# Constriction length of a periodic stripe mask

**Result.** Perfectly absorbing stripes of width $w$ repeat with period $p$ on an inert mask, under a diffusion layer of thickness $d\gg p$. They act on the mean flux like a uniformly absorbing plane under a layer thickened by

$$L=\frac{p}{\pi}\ln\frac{1}{\sin(\pi w/2p)} ,$$

and the growth rate averaged over a window is

$$G=\frac{p}{w}\,\frac{D\,C_0}{N\,(d+L)} .$$

Here $D$ is the diffusivity of silane in hydrogen, $C_0$ its number density at the top of the layer, and $N$ the number of silicon atoms per volume of film.

**Premises.** Transport is steady diffusion at uniform temperature with constant $D$, without gas flow or gas reactions inside the layer. The silane density $C$ vanishes at the windows, and each molecule that arrives there adds one silicon atom. The mask neither consumes silane nor carries it along its surface. The film is thin compared with $w$, so the surface stays plane.

## Base case

The stripes are 20 µm wide with a period of 1 mm, at 1000 °C. The model assumes $d$ = 10 mm, $D$ = 5 cm²/s, a silane partial pressure $P$ = 10 Pa at the top of the layer and $N$ = 5 × 10²² cm⁻³. The ideal gas law $C_0=P/(k_BT)$ gives $C_0$ = 5.69 × 10¹⁴ cm⁻³. Then $L$ = 1.10 mm and $G$ = 25.6 nm/s.

The share of the constriction in the total diffusion length is

$$\beta=\frac{L}{d+L},$$

here 0.0992.

## Proof

Let $x$ run across the stripes from the centre of one of them, and $z$ upward from the surface. Put $s=\sin(\pi w/2p)$ and

$$u=\frac{1}{s}\sin\frac{\pi(x+iz)}{p},\qquad \varphi=\frac{p}{\pi}\,\operatorname{arcosh}\frac{|u+1|+|u-1|}{2}.$$

**The function is harmonic.** Write $u=\sin(\eta+i\xi)$ with $\xi>0$. Then $|u\pm1|=\cosh\xi\pm\sin\eta$, so $\varphi=p\,\xi/\pi$. Off the real segment $[-1,1]$, $\xi$ is locally the imaginary part of an analytic function of $u$, and $u$ is analytic in $x+iz$. For $z>0$, $u$ is real only midway between stripes, where $|u|>1$. Hence $\nabla^2\varphi=0$ throughout the gas.

**It meets both surface conditions.** On a stripe, $u$ lies in $[-1,1]$, so $|u+1|+|u-1|=2$ and $\varphi=0$. On the mask $|u|>1$, and $\varphi$ is smooth there. Reversing the sign of $z$ replaces $u$ by its complex conjugate and leaves $\varphi$ unchanged, so $\partial\varphi/\partial z=0$.

**It gives the length.** The triangle inequality and the inequality between mean and root mean square give

$$|u|\le\frac{|u+1|+|u-1|}{2}\le\sqrt{1+|u|^2}.$$

Since $s^2|u|^2=\sin^2(\pi x/p)+\sinh^2(\pi z/p)$ lies between $\sinh^2(\pi z/p)$ and $\cosh^2(\pi z/p)$, it follows for $\sinh(\pi z/p)\ge s$ that

$$\frac{p}{\pi}\operatorname{arcosh}\frac{\sinh(\pi z/p)}{s}\le\varphi\le\frac{p}{\pi}\operatorname{arsinh}\frac{\cosh(\pi z/p)}{s}.$$

Both bounds approach $z+(p/\pi)\ln(1/s)=z+L$ as $z$ grows.

**It gives the rate.** The average of $\varphi$ over one period has zero second derivative in $z$, so it equals $z+L$. Its slope is 1, and the flux of $\varphi$ into one stripe, per unit stripe length, is therefore $p$.

Let $\varphi_-$ and $\varphi_+$ be the two bounds at $z=d$. The difference $C-C_0\varphi/\varphi_+$ is nonnegative at the top, zero on the stripes and without normal gradient on the mask. By the maximum principle, after reflection across the mask, it is nonnegative in the gas. The same argument with $\varphi_-$ bounds $C$ from above. Thus

$$\frac{p}{w}\frac{DC_0}{N\varphi_+}\le G\le\frac{p}{w}\frac{DC_0}{N\varphi_-}.$$

For $d\gg p$ both bounds tend to the stated rate. In the base case and all four changes below, $\varphi_-$ and $\varphi_+$ differ from $d+L$ by a fraction below 10⁻⁹.

At $z=0$ the average of $\varphi$ is $L$. The silane density averaged over the whole surface is therefore $\beta C_0$, and all of it stands above the mask.

## Question

Starting from the base case, one change is made at a time, with $D$, $C_0$ and $N$ fixed. In which direction, and by how much, does the mean window rate change?

- **A.** The stripe width is doubled.
- **B.** The period is doubled.
- **C.** The diffusion layer is made half as thick.
- **D.** The whole mask pattern is reduced to half scale, so that $w$ and $p$ are both halved.

## Prediction by reasoning

Primes mark values after the change.

**A: the rate falls, to slightly more than half.** The same catchment now feeds twice the window area, which gives a factor $1/2$. The wider stripe also has a smaller constriction length, $0<L'<L$. Since $d=(1-\beta)(d+L)$,

$$\frac12<\frac{G'}{G}<\frac{1}{2(1-\beta)} .$$

The ratio lies between one half and 0.555.

**B: the rate rises, but less than twofold.** Each window has twice the catchment, but the constriction grows too. With $a=\pi w/2p$, the identity $\sin a=2\sin(a/2)\cos(a/2)$ gives

$$L'=2L+\frac{2p}{\pi}\ln\!\left(2\cos\frac a2\right).$$

The logarithm is positive because $a/2\le\pi/4$, so $L'>2L$ and

$$\frac{G'}{G}=\frac{2(d+L)}{d+L'}<\frac{2}{1+\beta},$$

which is 1.82. The ratio exceeds 1 because $L'-2L<(2p/\pi)\ln2<d$.

**C: the rate rises, but less than twofold.** Thinning the layer leaves $L$ unchanged. The total length falls from $d+L$ to $d/2+L=(d+L)(1+\beta)/2$, so

$$\frac{G'}{G}=\frac{2}{1+\beta}.$$

This equals the upper bound in B, so halving the layer raises the rate more than doubling the period does.

**D: the rate rises slightly.** The open fraction $w/p$ is unchanged, but $L$ scales with the pattern and is halved. Therefore

$$\frac{G'}{G}=\frac{1}{1-\beta/2},$$

a rise of 5.22 percent.

## Calculation

The result, evaluated separately for each geometry, gives:

| Case | $w$ (µm) | $p$ (mm) | $d$ (mm) | $L$ (mm) | $G$ (nm/s) | $G'/G$ |
|---|---|---|---|---|---|---|
| Base | 20 | 1 | 10 | 1.10 | 25.6 | 1 |
| A | 40 | 1 | 10 | 0.881 | 13.1 | 0.510 |
| B | 20 | 2 | 10 | 2.64 | 45.0 | 1.76 |
| C | 20 | 1 | 5 | 1.10 | 46.6 | 1.82 |
| D | 10 | 0.500 | 10 | 0.551 | 27.0 | 1.05 |

The signs and bounds agree with the predictions. The absolute rates rest on the assumed $d$, $D$, $P$ and $N$. The ratios depend on the three lengths $w$, $p$ and $d$ alone, since $DC_0/N$ cancels.

The factor $k$ multiplies $w$, $p$, $d$ or the whole pattern in the plot of $G'/G$, while the lengths not being changed keep their base values among $w$ = 20 µm, $p$ = 1 mm and $d$ = 10 mm. The rate rises with the period and falls with the stripe width and the layer thickness. It responds only weakly to the scale of the whole pattern, which acts through $L$ alone.

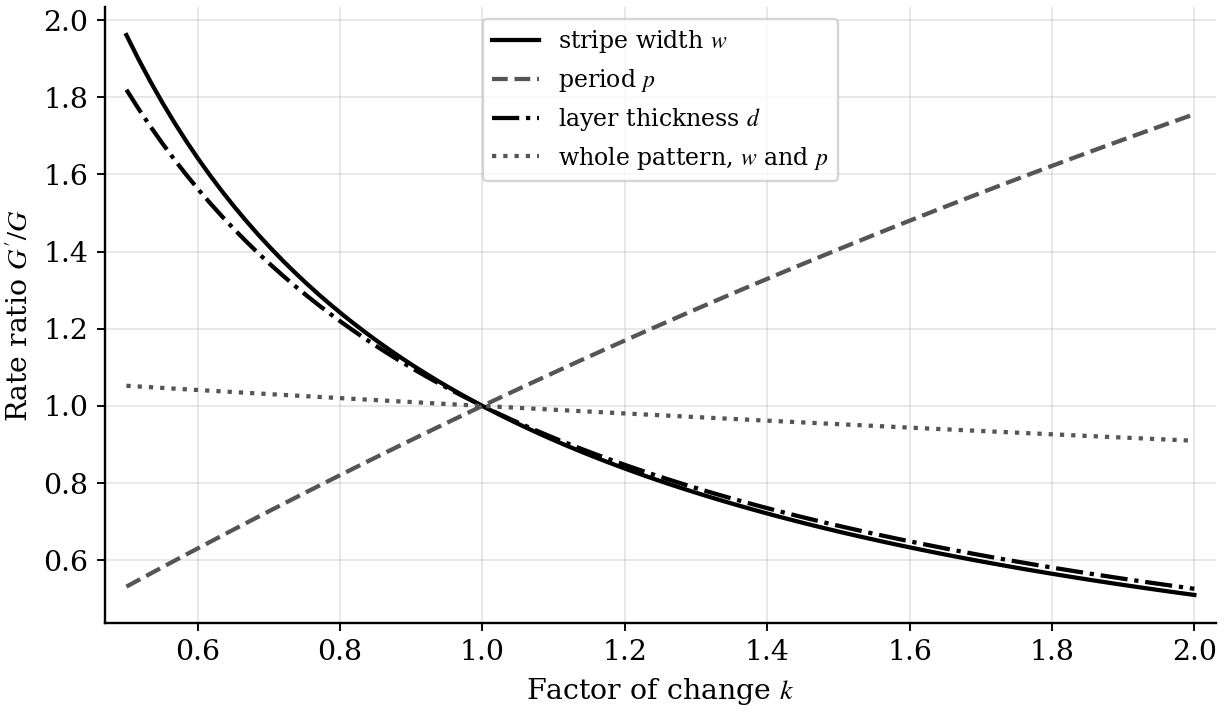

Case A also separates window rate from total deposition. The silicon volume deposited per period and unit stripe length grows at the rate $wG=pDC_0/[N(d+L)]$. Doubling the stripe width raises this quantity by 2.03 percent, through the smaller $L$, while the film in each window grows more slowly.